# Exchange splitting of a core s hole: a three-spin model of the O₂ 1s lines

## 1. Statement and conventions

An atom has a filled $ns$ shell and an open shell $n'l^N$ in a term of spin $S>0$. Photoemission removes one $ns$ electron. The ion then has total spin $S'=S+\tfrac12$ or $S'=S-\tfrac12$, and

$$\Delta \equiv E(S-\tfrac12)-E(S+\tfrac12)=(2S+1)\,\frac{G^l(ns,n'l)}{2l+1},\qquad I(S+\tfrac12):I(S-\tfrac12)=(S+1):S .$$

$\Delta$ does not depend on the orbital momentum $L$ of the open shell.

Conventions:

- Spin operators are in units of $\hbar$.
- The binding energy is $E_B=E_\text{ion}-E_\text{initial}$. The ion state of lower energy has the lower $E_B$.
- $(ab|cd)$ is the Coulomb integral between the charge densities $ab$ and $cd$ of real orbitals.
- The exchange integral is $K_{ab}=(ab|ab)$. It is twice the electrostatic self-energy of the density $ab$, hence positive.

Premises:

- All states of the ion are built from the same frozen orbitals and from one configuration.
- Spin-orbit coupling is left out.
- The photoelectron does not interact with the ion.
- The one-electron dipole amplitude is the same for both lines and for both spin directions.

## 2. The smallest model with $S=1$

Three orbitals hold one electron each:

- $c$: the core orbital that has lost an electron;
- $x,\,y$: the two degenerate $\pi^*$ orbitals.

The model of O₂ takes the neutral molecule as $c^2x^1y^1$ with the $\pi^*$ spins coupled to a triplet, $S=1$. All other shells are closed and add a constant that does not depend on the spin arrangement.

The configuration $c\,x\,y$ stands alone. Reflection $x\to-x$ changes the sign of the product $xy$, but not that of $x^2$, $y^2$ or $c$. The Coulomb interaction therefore does not couple $c\,x\,y$ to $c\,x^2$ or $c\,y^2$.

**Matrix elements.** Write each determinant with its orbitals in the order $c,x,y$.

- The direct integrals are the same for all eight spin arrangements. Set their sum, with the one-electron energies, to zero.
- Each pair of parallel spins lowers the diagonal element by its exchange integral.
- Two determinants that differ by the interchange of opposite spins in orbitals $a,b$ are coupled by $-K_{ab}$.

For the total projection $M=\tfrac12$ there are three arrangements:

$$|1\rangle=c{\downarrow}x{\uparrow}y{\uparrow},\quad |2\rangle=c{\uparrow}x{\downarrow}y{\uparrow},\quad |3\rangle=c{\uparrow}x{\uparrow}y{\downarrow}.$$

In this basis

$$H=-\begin{pmatrix}K_{xy}&K_{cx}&K_{cy}\\K_{cx}&K_{cy}&K_{xy}\\K_{cy}&K_{xy}&K_{cx}\end{pmatrix}.$$

Axial symmetry gives $K_{cx}=K_{cy}\equiv\kappa$. Write $V\equiv K_{xy}$.

**Solution.** The eigenvectors are fixed by symmetry:

| State | Eigenvector | Energy | Spin of the $xy$ pair |
|---|---|---|---|
| quartet $Q$ | $(1,1,1)/\sqrt3$ | $-V-2\kappa$ | 1 |
| doublet $D_1$ | $(2,-1,-1)/\sqrt6$ | $-V+\kappa$ | 1 |
| doublet $D_2$ | $(0,1,-1)/\sqrt2$ | $V-\kappa$ | 0 |

Check of the second row: the first component of $H(2,-1,-1)^T$ is $2(\kappa-V)$. The second is $-2\kappa+\kappa+V=-(\kappa-V)$, and the third equals it.

The two states with a triplet pair differ by

$$\boxed{E(D_1)-E(Q)=3\kappa}$$

The valence exchange $V$ cancels, because both states contain the same triplet pair. Since $\kappa>0$, the quartet is the lower state and has the lower binding energy.

## 3. Intensities in the model

Start from the triplet level $M=1$, that is $c{\uparrow}c{\downarrow}x{\uparrow}y{\uparrow}$.

- Removing $c{\downarrow}$ leaves $c{\uparrow}x{\uparrow}y{\uparrow}$. This is a pure quartet state, weight 1.
- Removing $c{\uparrow}$ leaves $|1\rangle$. Its weights are the squared first components of the eigenvectors: $\tfrac13$ in $Q$, $\tfrac23$ in $D_1$, 0 in $D_2$.

The two removals leave photoelectrons of opposite spin, so the weights add without interference:

$$I(Q)=1+\tfrac13=\tfrac43,\qquad I(D_1)=\tfrac23,\qquad I(D_2)=0 .$$

$$\boxed{I(Q):I(D_1)=2:1}$$

The ratio holds for every $M$ of the initial triplet. Let $\Pi$ project on a chosen ion level. The intensity is the expectation value of $\sum_\sigma c_\sigma^\dagger\,\Pi\,c_\sigma$, which is unchanged by spin rotations.

**Centroid.** The intensity-weighted mean energy is

$$\tfrac23(-V-2\kappa)+\tfrac13(-V+\kappa)=-V-\kappa .$$

The quartet lies $\kappa$ below the centroid and the doublet $2\kappa$ above it.

## 4. From $\kappa$ to the Slater integral

Put the core hole on atom A, so $c=1s_A$, and write the $\pi^*$ orbital as

$$x=\frac{p_{xA}-p_{xB}}{\sqrt2}$$

with the overlap of the two atoms set to zero. Keep only integrals in which all orbitals sit on one atom. Then $c\,x\to 1s_A\,p_{xA}/\sqrt2$, and

$$\kappa=\tfrac12\,(1s\,p_x|1s\,p_x)=\tfrac12\cdot\tfrac13\,G^1(1s,2p)=\tfrac16\,G^1 .$$

The factor $\tfrac13$ is $1/(2l+1)$ for $l=1$, derived in section 6. Hence

$$\Delta_{\mathrm{O_2}}=3\kappa=\tfrac12\,G^1(1s,2p).$$

A hole on atom B gives the same two lines with the same ratio. Within the one-centre premise the two holes are not coupled.

**Closed form for $G^1$.** Take model radial functions in atomic units, with exponents $a$ and $b$ in units of $1/a_0$:

$$P_{1s}=2a^{3/2}\,r\,e^{-ar},\qquad P_{2p}=\frac{(2b)^{5/2}}{\sqrt{4!}}\,r^2e^{-br}.$$

Both are normalised, $\int_0^\infty P^2\,dr=1$. With $p=a+b$ their product is

$$P_{1s}P_{2p}=\eta\,r^3e^{-pr},\qquad \eta^2=\tfrac{16}{3}\,a^3b^5 .$$

The integral over $r_1,r_2$ is twice the part with $r_2<r_1$:

$$G^1=2\eta^2\int_0^\infty r\,e^{-pr}\int_0^r s^4e^{-ps}\,ds\,dr .$$

Scale both variables by $p$ and do the integral over the larger radius first:

$$G^1=\frac{2\eta^2}{p^7}\int_0^\infty s^4(1+s)\,e^{-2s}\,ds=\frac{2\eta^2}{p^7}\left(\tfrac34+\tfrac{15}{8}\right)=\frac{2\eta^2}{p^7}\cdot\tfrac{21}{8}.$$

Inserting $\eta^2$ gives, in hartree,

$$G^1(1s,2p)=\frac{28\,a^3b^5}{(a+b)^7}.$$

## 5. Numbers

Assumed parameters of the model:

- core exponent $a$ = 7.7, valence exponent $b$ = 2.3;
- valence exchange $V$ = 0.5 eV.

Results:

- $G^1$ = 2.24 eV
- $\kappa=G^1/6$ = 0.373 eV
- $\Delta=3\kappa$ = 1.12 eV

| State | Energy (eV) | $E_B$ relative to $Q$ (eV) | Share of intensity |
|---|---|---|---|
| $Q$ | −1.25 | 0 | 2/3 |
| $D_1$ | −0.127 | 1.12 | 1/3 |
| $D_2$ | 0.127 | 1.37 | 0 |

The energies count from the zero set in section 2. They are results of the model with its assumed exponents and assumed $V$. The splitting of the two lines with intensity depends on the exponents alone.

## 6. The general statement

**Why one exchange constant is enough.** Expand $1/r_{12}$ in multipoles. The product of an $s$ orbital with an orbital $l,m$ has the angular form $Y_{00}Y_{lm}$, a pure multipole of order $l$. The exchange element between $m$ and $m'$ is then

$$\frac{4\pi}{2l+1}\cdot\frac{1}{4\pi}\,\delta_{mm'}\,G^l=\frac{G^l}{2l+1}\,\delta_{mm'} ,$$

$$G^l=\iint P_s(r_1)P_l(r_1)\,\frac{r_<^{\,l}}{r_>^{\,l+1}}\,P_s(r_2)P_l(r_2)\,dr_1dr_2 .$$

Here $r_<$ and $r_>$ are the smaller and the larger of $r_1,r_2$. Every $m$ has the same constant $\kappa=G^l/(2l+1)$, and different $m$ are not mixed. Real combinations of the $l,m$ orbitals have the same $\kappa$. The direct interaction with the spherical $s$ density is $F^0$ for each open-shell electron.

**Spin form.** The interaction of the remaining $s$ electron, spin $\mathbf s$, with the open shell is

$$H_{sl}=NF^0-\kappa\sum_{i=1}^{N}\left(\tfrac12+2\,\mathbf s\cdot\mathbf s_i\right)=NF^0-\kappa\left(\tfrac N2+2\,\mathbf s\cdot\mathbf S\right).$$

It contains the total open-shell spin $\mathbf S$ and no orbital operator. The terms of $l^N$ stay unmixed, and $L$ does not enter the splitting.

**Energies.** For the term of spin $S$ take $M=S-\tfrac12$, with the basis

$$|S,S\rangle{\downarrow},\qquad |S,S-1\rangle{\uparrow}.$$

In it

$$-2\kappa\,\mathbf s\cdot\mathbf S=\kappa\begin{pmatrix}S&-\sqrt{2S}\\-\sqrt{2S}&1-S\end{pmatrix}.$$

| Total spin | Eigenvector | Energy |
|---|---|---|
| $S+\tfrac12$ | $(1,\sqrt{2S})/\sqrt{2S+1}$ | $-S\kappa$ |
| $S-\tfrac12$ | $(\sqrt{2S},-1)/\sqrt{2S+1}$ | $(S+1)\kappa$ |

The difference is $\Delta=(2S+1)\kappa$.

**Intensities.** Start from $M=S$. Removing $s{\downarrow}$ leaves $|S,S\rangle{\uparrow}$, weight 1 in the high-spin state. Removing $s{\uparrow}$ leaves $|S,S\rangle{\downarrow}$, the first basis state, with weights $1/(2S+1)$ and $2S/(2S+1)$. The sums are

$$I(S+\tfrac12)=\frac{2S+2}{2S+1},\qquad I(S-\tfrac12)=\frac{2S}{2S+1},$$

with ratio $(S+1):S$. This equals the ratio of the spin multiplicities $2S'+1$.

**Centroid.** The weighted mean of $-S\kappa$ and $(S+1)\kappa$ is proportional to $-(S+1)S+S(S+1)=0$. The term $-2\kappa\,\mathbf s\cdot\mathbf S$ splits the line without moving its centroid.

## 7. Model against general statement

| Quantity | General | Set $S=1$, $N=2$ | Three-spin model |
|---|---|---|---|
| high-spin exchange energy | $-\kappa(N/2+S)$ | $-2\kappa$ | $-2\kappa$ |
| low-spin exchange energy | $-\kappa(N/2-S-1)$ | $+\kappa$ | $+\kappa$ |
| splitting | $(2S+1)\kappa$ | $3\kappa$ | $3\kappa$ |
| intensity ratio | $(S+1):S$ | $2:1$ | $2:1$ |

The doublet $D_2$ fits as well. Its pair has $S=0$, so the general exchange energy is $-\kappa N/2=-\kappa$, as in the model.

The atom and the molecule differ in $\kappa$:

- atom, $p^2$ with $S=1$: $\kappa=G^1/3$, so $\Delta=G^1$;
- O₂ model: $\kappa=G^1/6$, so $\Delta=G^1/2$.

The halving comes from the $\pi^*$ orbital, which has half its density on the atom with the hole.

For other spins, with the same $\kappa$ = 0.373 eV kept as a model value:

| $S$ | $\Delta/\kappa$ | $\Delta$ (eV) | Ratio |
|---|---|---|---|
| 1/2 | 2 | 0.746 | 3:1 |
| 1 | 3 | 1.12 | 2:1 |
| 3/2 | 4 | 1.49 | 5:3 |
| 2 | 5 | 1.87 | 3:2 |
| 5/2 | 6 | 2.24 | 7:5 |

## 8. What equal exchange constants do

Let $x$ and $y$ become inequivalent while both reflection planes remain:

$$K_{cx}=(1+\delta)\kappa,\qquad K_{cy}=(1-\delta)\kappa .$$

The quartet stays at $-V-2\kappa$. In the basis $D_1,D_2$ the doublet block is

$$\begin{pmatrix}\kappa-V&-\sqrt3\,\delta\kappa\\-\sqrt3\,\delta\kappa&V-\kappa\end{pmatrix},\qquad E_\pm=\pm R,\quad R=\sqrt{(V-\kappa)^2+3\delta^2\kappa^2}.$$

The pair spin is no longer conserved for $\delta\neq0$. Both doublets take intensity from $D_1$:

$$I_\mp=\frac13\left(1\pm\frac{V-\kappa}{R}\right),$$

where the upper sign on the right belongs to the state at $-R$. For an assumed $\delta$ = 0.2:

| Line | $E_B$ relative to $Q$ (eV) | Share of intensity |
|---|---|---|
| $Q$ | 0 | 2/3 |
| $E_-$ | 1.07 | 0.283 |
| $E_+$ | 1.43 | 0.0499 |

Two sums survive:

- $I_-+I_+=\tfrac23$, so the quartet-to-doublet ratio is still $2:1$.
- The weighted mean of the doublets is the diagonal element $\kappa-V$, so it still lies $3\kappa$ above the quartet.

With unequal constants the general statement thus holds for the doublet centroid, with $\kappa$ read as the mean of $K_{cx}$ and $K_{cy}$. With equal constants the centroid is a single line.

Diagonalising the doublet block gives the binding energies of $E_-$ and $E_+$ relative to $Q$, plotted here against $\delta$ with $\kappa$ = 0.373 eV and $V$ = 0.5 eV held fixed. The two doublets move apart as $\delta$ grows, while their intensity-weighted mean stays $3\kappa$ above the quartet.

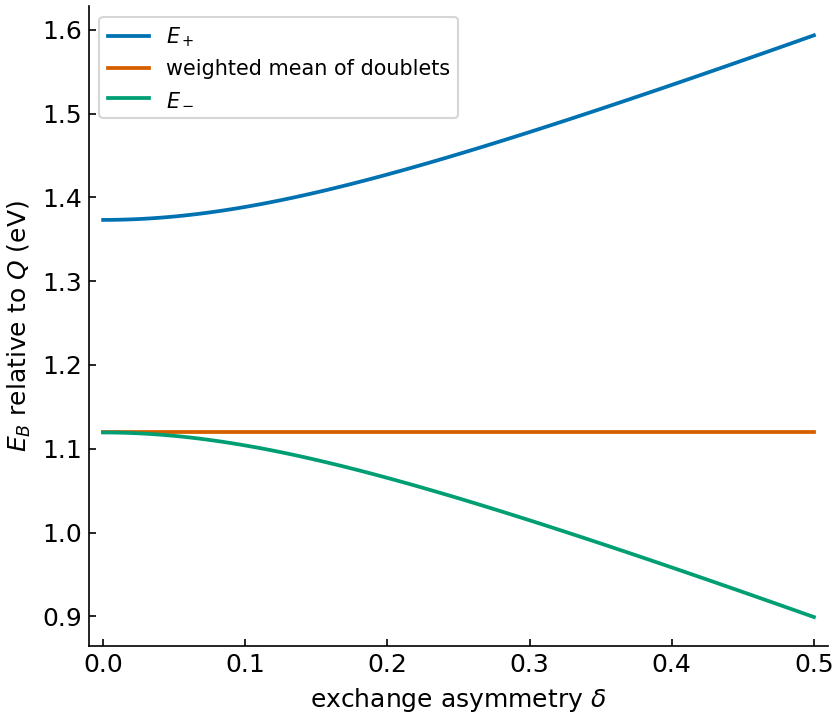

## 9. Problems

**1.** Start from the triplet level $M=0$ and recompute the intensities.

*Solution.* The pair state is $(x{\uparrow}y{\downarrow}+x{\downarrow}y{\uparrow})/\sqrt2$. Removing $c{\downarrow}$ leaves $(|2\rangle+|3\rangle)/\sqrt2$. Its weights are $\tfrac23$ in $Q$, $\tfrac13$ in $D_1$ and 0 in $D_2$. Removing $c{\uparrow}$ gives the same weights by spin reversal. The sums are $\tfrac43$ and $\tfrac23$, ratio $2:1$.

**2.** A model ion has a $3s$ hole and a $3d^5$ shell with $S=\tfrac52$. Assume $G^2(3s,3d)$ = 10 eV. Find the splitting, the ratio and the positions relative to the centroid.

*Solution.* $\kappa=G^2/5$ = 2.00 eV and $\Delta=6\kappa$ = 12.0 eV. The ratio is $7:5$. The high-spin line lies $\tfrac52\kappa$ = 5.00 eV below the centroid, the low-spin line $\tfrac72\kappa$ = 7.00 eV above it.

**3.** An $s$ hole is coupled to $p^3$, whose terms are $^4S$, $^2D$ and $^2P$. Give the three splittings.

*Solution.* With $\kappa=G^1/3$: $4\kappa$ for $^4S$, and $2\kappa$ for both $^2D$ and $^2P$. The two doublet terms differ in $L$ and split equally.

**4.** A made-up spectrum of the O₂ model shows a splitting of 1.2 eV. Find $\kappa$ and $G^1$.

*Solution.* $\kappa=\Delta/3$ = 0.400 eV and $G^1=2\Delta$ = 2.40 eV.